# Counting active ensembles on a nickel–copper surface

A reaction that needs several neighbouring nickel atoms responds to copper differently from one that needs a single nickel atom. This tutorial derives the difference by counting. It first treats a random surface layer, then adds poisoning, surface segregation and short-range order. The final section compares ethane hydrogenolysis with cyclohexane dehydrogenation on a model Ni–Cu film.

## 1. Premises and conventions

**The layer.** The top atomic layer is flat and has $N_s$ sites per unit area. Periodic boundaries make all sites equivalent. Each site has $z$ nearest neighbours within the layer: $z=6$ on fcc(111) and $z=4$ on fcc(100). Atoms below the layer are not counted as neighbours.

**Occupation.** Each site holds an active atom (nickel) or an inert atom (copper). The variable $\sigma_i$ equals 1 if site $i$ is active and 0 if it is inert. The active fraction $x$ is the mean of $\sigma_i$, with $0<x<1$. It refers to the top layer, not to the whole film.

**Randomness.** Until Section 7, the occupations of different sites are independent.

**Ensemble.** An ensemble is a group of $n$ sites of a specified shape, all of them active. The layer offers $g$ placements of the shape per site, counting each set of sites once.

**Rate.** Every ensemble contributes the same mean rate $k_n$. This rate depends on temperature and gas composition, but not on $x$ or on the atoms outside the ensemble. The gas conditions are held fixed when $x$ changes.

The last premise separates the effect of counting from any change in the reactivity of an individual ensemble.

## 2. The density of ensembles

### Counting placements

The number $g$ follows from the lattice geometry.

- **Single atom:** there is one placement per site, so $g=1$.
- **Nearest-neighbour pair:** each site belongs to $z$ pairs, and each pair contains two sites. Hence $g=z/2$, which is 3 on fcc(111) and 2 on fcc(100).
- **Compact triangle on fcc(111):** each site belongs to six triangles, and each triangle contains three sites. Hence $g=2$.
- **Compact square on fcc(100):** each site belongs to four squares, and each square contains four sites. Hence $g=1$.

### Averaging over the random layer

Take one placement with sites $1,\dots,n$. The product $\sigma_1\sigma_2\cdots\sigma_n$ equals 1 if all its sites are active, and 0 otherwise. Its mean is therefore the probability that the placement is an ensemble. Independence turns the mean of the product into a product of means:

$$
\langle\sigma_1\sigma_2\cdots\sigma_n\rangle
=\langle\sigma_1\rangle\langle\sigma_2\rangle\cdots\langle\sigma_n\rangle=x^n .
$$

There are $gN_s$ placements per unit area. The mean of a sum is the sum of the means, so the mean ensemble density is

$$
c_n=gN_s x^n .
$$

Two placements may share an atom, which makes their occupations correlated. This does not affect the result, because adding means requires no independence between the terms.

### A layer with a fixed number of active atoms

The same law follows if the composition is fixed and the arrangement is random. Let $M$ of $N$ sites be active, with all $\binom{N}{M}$ arrangements equally probable. If $n$ specified sites are active, the other $M-n$ active atoms can be arranged in $\binom{N-n}{M-n}$ ways. The probability is

$$
\frac{\binom{N-n}{M-n}}{\binom{N}{M}}
=\prod_{j=0}^{n-1}\frac{M-j}{N-j}.
$$

For fixed $n$ and $M=xN$, each factor tends to $x$ as $N\to\infty$. The product tends to $x^n$, in agreement with independent occupation.

## 3. From density to reaction order in composition

The rate per unit area is the ensemble density times the rate per ensemble:

$$
r_n=k_n c_n=k_n gN_s x^n .
$$

Taking the logarithm gives

$$
\ln r_n=\ln(k_n gN_s)+n\ln x ,
$$

where each dimensional quantity is divided by its chosen unit before the logarithm is taken. The first term does not depend on $x$, so

$$
\boxed{\frac{d\ln r_n}{d\ln x}=n.}
$$

A plot of $\ln r_n$ against $\ln x$ is thus a straight line whose slope is the ensemble size.

Now consider two reactions with ensemble sizes $m$ and $n$, where $m<n$. Their rate ratio is

$$
\frac{r_m}{r_n}=\frac{k_m g_m}{k_n g_n}\,x^{-(n-m)} .
$$

Lowering $x$ reduces both rates, but it raises the ratio in favour of the reaction with the smaller ensemble.

The temperature dependence is separate. If $x$ and $N_s$ are fixed during a temperature sweep, then

$$
-\frac{d\ln r_n}{d(1/k_BT)}=-\frac{d\ln k_n}{d(1/k_BT)} .
$$

Under the stated premises, dilution changes the prefactor of the areal rate and leaves its apparent activation energy unchanged.

## 4. Random poisoning

Let a poison cover each active atom with probability $\theta$, independently of every other atom. A covered atom takes no part in the reaction. A site then holds a working atom with probability $x(1-\theta)$. Replacing $x$ by this probability in the ensemble density gives

$$
\frac{r_n(\theta)}{r_n(0)}=(1-\theta)^n .
$$

Its derivative at $\theta=0$ is $-n$. The initial fractional loss per unit of poison coverage therefore equals the ensemble size. Setting the rate ratio to $1/2$ gives the coverage that halves the rate:

$$
\theta_{1/2}=1-2^{-1/n}.
$$

This coverage decreases as $n$ increases, because $2^{-1/n}$ then increases. Poisoning and alloying enter through the same product $x(1-\theta)$. A rate measurement at one value of that product cannot separate the two causes within this model.

## 5. Isolated active atoms

An active atom is called isolated if all its $z$ neighbours in the layer are inert. This is a stricter condition than the single-atom ensemble of Section 2, which places no demand on the neighbours.

The central site is active with probability $x$, and each neighbour is inert with probability $1-x$. Independence gives the number of isolated active atoms per surface site:

$$
f(x)=x(1-x)^z .
$$

The product rule yields

$$
\begin{aligned}
f'(x)&=(1-x)^z-zx(1-x)^{z-1}\\
&=(1-x)^{z-1}\left[1-(z+1)x\right].
\end{aligned}
$$

The first factor is positive for $0<x<1$. The bracket is positive below $x=1/(z+1)$ and negative above it. The function therefore rises to a single maximum and then falls:

$$
\boxed{x_{\max}=\frac{1}{z+1},\qquad
f(x_{\max})=\frac{z^z}{(z+1)^{z+1}}.}
$$

The maximum lies at $1/7$ on fcc(111) and at $1/5$ on fcc(100). Its heights are 0.0567 and 0.0819 isolated atoms per site, respectively.

The density of isolated atoms must be distinguished from their share among active atoms. That share is $f/x=(1-x)^z$, which falls throughout $0<x<1$. Below $x_{\max}$, adding active atoms raises the isolated density although a smaller share of them is isolated. Above $x_{\max}$, the loss of isolation outweighs the gain in active atoms.

If a reaction requires an isolated atom, its rate is proportional to $f$, and its composition slope is

$$
\frac{d\ln f}{d\ln x}=1-\frac{zx}{1-x}.
$$

The slope tends to 1 as $x\to0$, vanishes at $x_{\max}$ and is negative above it. It is therefore not a count of active atoms at finite $x$, because the reaction also requires inert neighbours.

## 6. Film composition and surface composition

The slope $n$ refers to the surface fraction $x$. Suppose that the known quantity is instead the nickel fraction $y$ in the film below the surface.

Assume an ideal random solution in both regions and a film large enough for exchange to leave $y$ unchanged. Let $\varepsilon$ be the energy required to move a nickel atom from the film to the surface and a copper atom from the surface to the film. It is independent of composition, and vibrational entropy changes are omitted from the model.

For a surface with $M$ nickel atoms on $N$ sites, adding one nickel atom in place of copper changes the number of arrangements by

$$
\frac{\binom{N}{M+1}}{\binom{N}{M}}=\frac{N-M}{M+1}
\longrightarrow\frac{1-x}{x}.
$$

The limit is that of a large layer. Removing one nickel atom from the film similarly changes its number of arrangements by the factor $y/(1-y)$. At equilibrium, the exchange energy equals $T$ times the total change in configurational entropy:

$$
\varepsilon=k_BT\left[\ln\frac{1-x}{x}+\ln\frac{y}{1-y}\right].
$$

Rearrangement gives

$$
\frac{x}{1-x}=\frac{y}{1-y}\,e^{-\varepsilon/k_BT}.
$$

A positive $\varepsilon$ makes $x$ smaller than $y$, so the surface is enriched in copper. To find the slope, take logarithms and differentiate at fixed temperature:

$$
\frac{dx}{x(1-x)}=\frac{dy}{y(1-y)} .
$$

Hence

$$
\frac{d\ln x}{d\ln y}=\frac{1-x}{1-y},\qquad
\frac{d\ln r_n}{d\ln y}=n\,\frac{1-x}{1-y}.
$$

For $x<y$, the slope against film composition exceeds $n$. Reading it directly as an ensemble size would overestimate the number of atoms required.

## 7. Short-range order

### The pair probability

Now drop the premise of independent occupation. Let all nearest-neighbour directions have the same pair statistics. Write $P(I|A)$ for the probability that a neighbour of an active atom is inert. The Warren–Cowley parameter is defined by

$$
\alpha_{\rm WC}=1-\frac{P(I|A)}{1-x}.
$$

Thus $\alpha_{\rm WC}=0$ gives the random pair probability. A positive value means fewer unlike neighbours (clustering), and a negative value means more unlike neighbours (ordering).

The definition gives $P(I|A)=(1-x)(1-\alpha_{\rm WC})$. A neighbour is either active or inert, so

$$
P(A|A)=1-(1-x)(1-\alpha_{\rm WC}).
$$

Multiplication by the probability $x$ that the first atom is active gives the probability of an active pair:

$$
\boxed{p_2=x\left[1-(1-x)(1-\alpha_{\rm WC})\right]
=x^2+\alpha_{\rm WC}x(1-x).}
$$

The density of active pairs is $(z/2)N_sp_2$.

### The changed slope

At fixed $\alpha_{\rm WC}$, write $p_2=x[x+\alpha_{\rm WC}(1-x)]$. Logarithmic differentiation gives

$$
\frac{d\ln p_2}{d\ln x}
=1+\frac{x(1-\alpha_{\rm WC})}{x+\alpha_{\rm WC}(1-x)} .
$$

For $\alpha_{\rm WC}=0$, the slope is 2. For $0<\alpha_{\rm WC}<1$, the denominator exceeds the numerator by $\alpha_{\rm WC}$, so the slope lies between 1 and 2. A pair reaction on a clustered surface therefore has an apparent ensemble size below its actual size.

### Limits on the parameter

Probabilities cannot be negative. The conditions $P(I|A)\ge0$ and $P(A|A)\ge0$ require

$$
-\frac{x}{1-x}\le\alpha_{\rm WC}\le1 .
$$

Exchanging the roles of active and inert atoms gives a further lower limit, $-(1-x)/x$.

The triangles on fcc(111) impose another condition. With two kinds of atom, at most two of a triangle's three edges can join unlike atoms. An edge is unlike with probability $2x(1-x)(1-\alpha_{\rm WC})$, so

$$
6x(1-x)(1-\alpha_{\rm WC})\le2,
\qquad
\alpha_{\rm WC}\ge1-\frac{1}{3x(1-x)} .
$$

At $x=1/3$, this limit is $-1/2$. It is reached by placing the active atoms on one of the three sublattices of the triangular lattice. Every triangle then has one active atom, and $p_2=0$.

### Larger ensembles

For three mutually neighbouring sites, let $p_3$ be the probability that all are active. Inclusion and exclusion give the probability that all three are inert as $1-3x+3p_2-p_3$. Since this cannot be negative, and a triangle of active atoms contains active pairs,

$$
0\le p_3\le p_2,\qquad p_3\le1-3x+3p_2 .
$$

The probability that one specified site is active and the other two are inert is $x-2p_2+p_3$. It also cannot be negative, so $p_3\ge2p_2-x$. These inequalities limit $p_3$; its value requires a model of the arrangement.

One such model shows how clustering acts. Let a fraction $\alpha$ of the layer consist of large pure domains, with a share $x$ of their area active. Let the remaining fraction $1-\alpha$ be random with active fraction $x$. In the limit where domain boundaries occupy a vanishing fraction of the layer,

$$
p_n=\alpha x+(1-\alpha)x^n .
$$

For $n=2$, this equals $x^2+\alpha x(1-x)$, so $\alpha=\alpha_{\rm WC}$. For every $n\ge2$ and $\alpha>0$, the domains raise the ensemble density above the random value, because $x>x^n$. They contain no isolated atoms, so the isolated density becomes $(1-\alpha)x(1-x)^z$. At fixed $\alpha<1$, its maximum remains at $1/(z+1)$.

## 8. Numerical illustration: two reactions on a Ni–Cu film

The two reactions are

$$
\mathrm{C_2H_6+H_2\rightarrow2\,CH_4},
\qquad
\mathrm{C_6H_{12}\rightarrow C_6H_6+3\,H_2}.
$$

The first is ethane hydrogenolysis, and the second is cyclohexane dehydrogenation. The model assumes that hydrogenolysis needs a nearest-neighbour nickel pair ($n=2$) and that dehydrogenation needs one nickel atom ($n=1$). Only forward rates are compared, at the same temperature and gas conditions for both films.

The films expose an fcc(111) layer with an assumed site density of 18 nm$^{-2}$. They are equilibrated at 700 K, with an assumed exchange energy of 0.1 eV, and their surface compositions are then frozen. The nickel fractions in the two films are 0.5 and 0.25. The segregation equation and the random ensemble densities give the following results.

| Quantity | Nickel-richer film | Nickel-poorer film |
|---|---:|---:|
| Nickel fraction in film, $y$ | 0.5 | 0.25 |
| Nickel fraction at surface, $x$ | 0.160 | 0.0597 |
| Nickel atoms per nm² | 2.88 | 1.08 |
| Nickel pairs per nm² | 1.38 | 0.193 |
| Isolated nickel atoms per nm² | 1.01 | 0.743 |
| Pair-reaction slope against $y$ | 3.36 | 2.51 |

The two surface fractions lie on opposite sides of the isolated-atom maximum at $1/7$.

**Effect of dilution.** Going from the nickel-richer to the nickel-poorer film multiplies the dehydrogenation rate by $x_L/x_R=$ 0.373. It multiplies the hydrogenolysis rate by $(x_L/x_R)^2=$ 0.139. The ratio of dehydrogenation to hydrogenolysis therefore rises by a factor of 2.68. The unknown rates per ensemble cancel from each of these factors.

**Effect of poisoning.** If a random poison covers a fraction 0.2 of the nickel atoms, it multiplies the dehydrogenation rate by 0.800 and the hydrogenolysis rate by 0.640.

**Effect of clustering.** Keep the same two surface fractions, without poison, but assume $\alpha_{\rm WC}=$ 0.1 in both layers. The pair density on the nickel-poorer film is then 2.57 times its random value. Dilution now multiplies the hydrogenolysis rate by 0.235, while the dehydrogenation factor is unchanged. The gain in the ratio of dehydrogenation to hydrogenolysis falls from 2.68 to 1.59.

Between the two surface compositions, the clustered layers give an apparent hydrogenolysis order of

$$
n_{\rm app}=\frac{\ln(p_{2,L}/p_{2,R})}{\ln(x_L/x_R)},
$$

which evaluates to 1.47, although each hydrogenolysis ensemble in the model contains two nickel atoms.

Towards small $x$, the pair probability of the clustered layer bends away from the random line of slope 2 and becomes nearly parallel to the single-atom line. The curves give the probability that a placement is an ensemble as a function of the surface nickel fraction, with $\alpha_{\rm WC}$ held at 0.1 for the clustered layer. The vertical lines mark the surface compositions of the two films, between which the clustered curve falls less steeply than the random one.

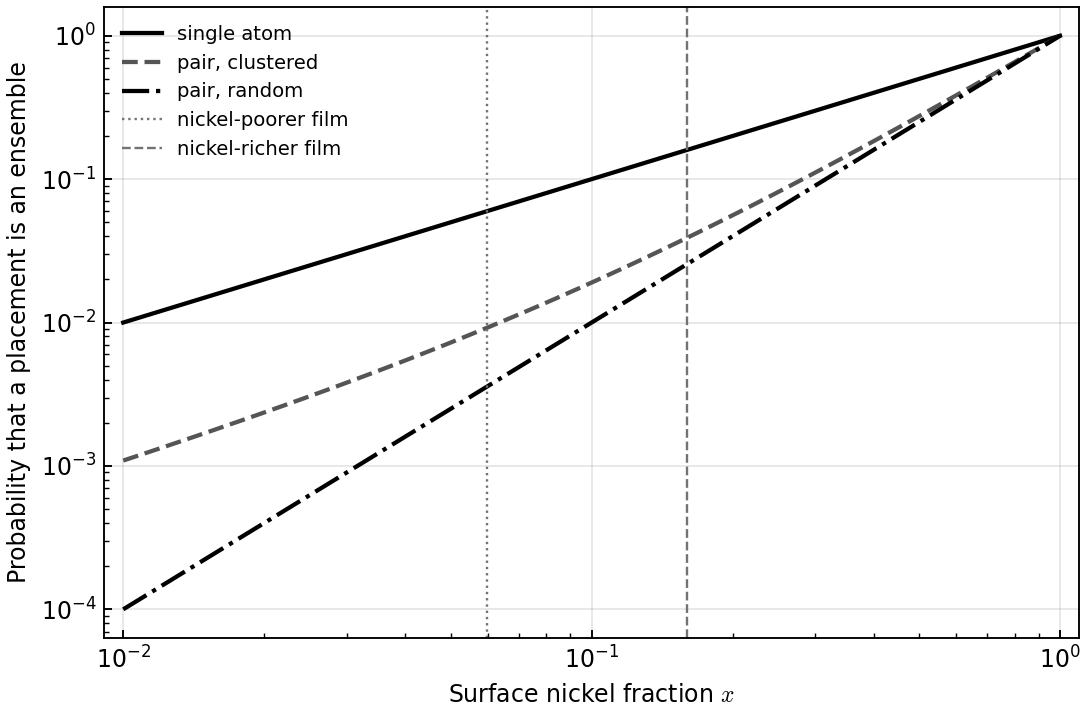

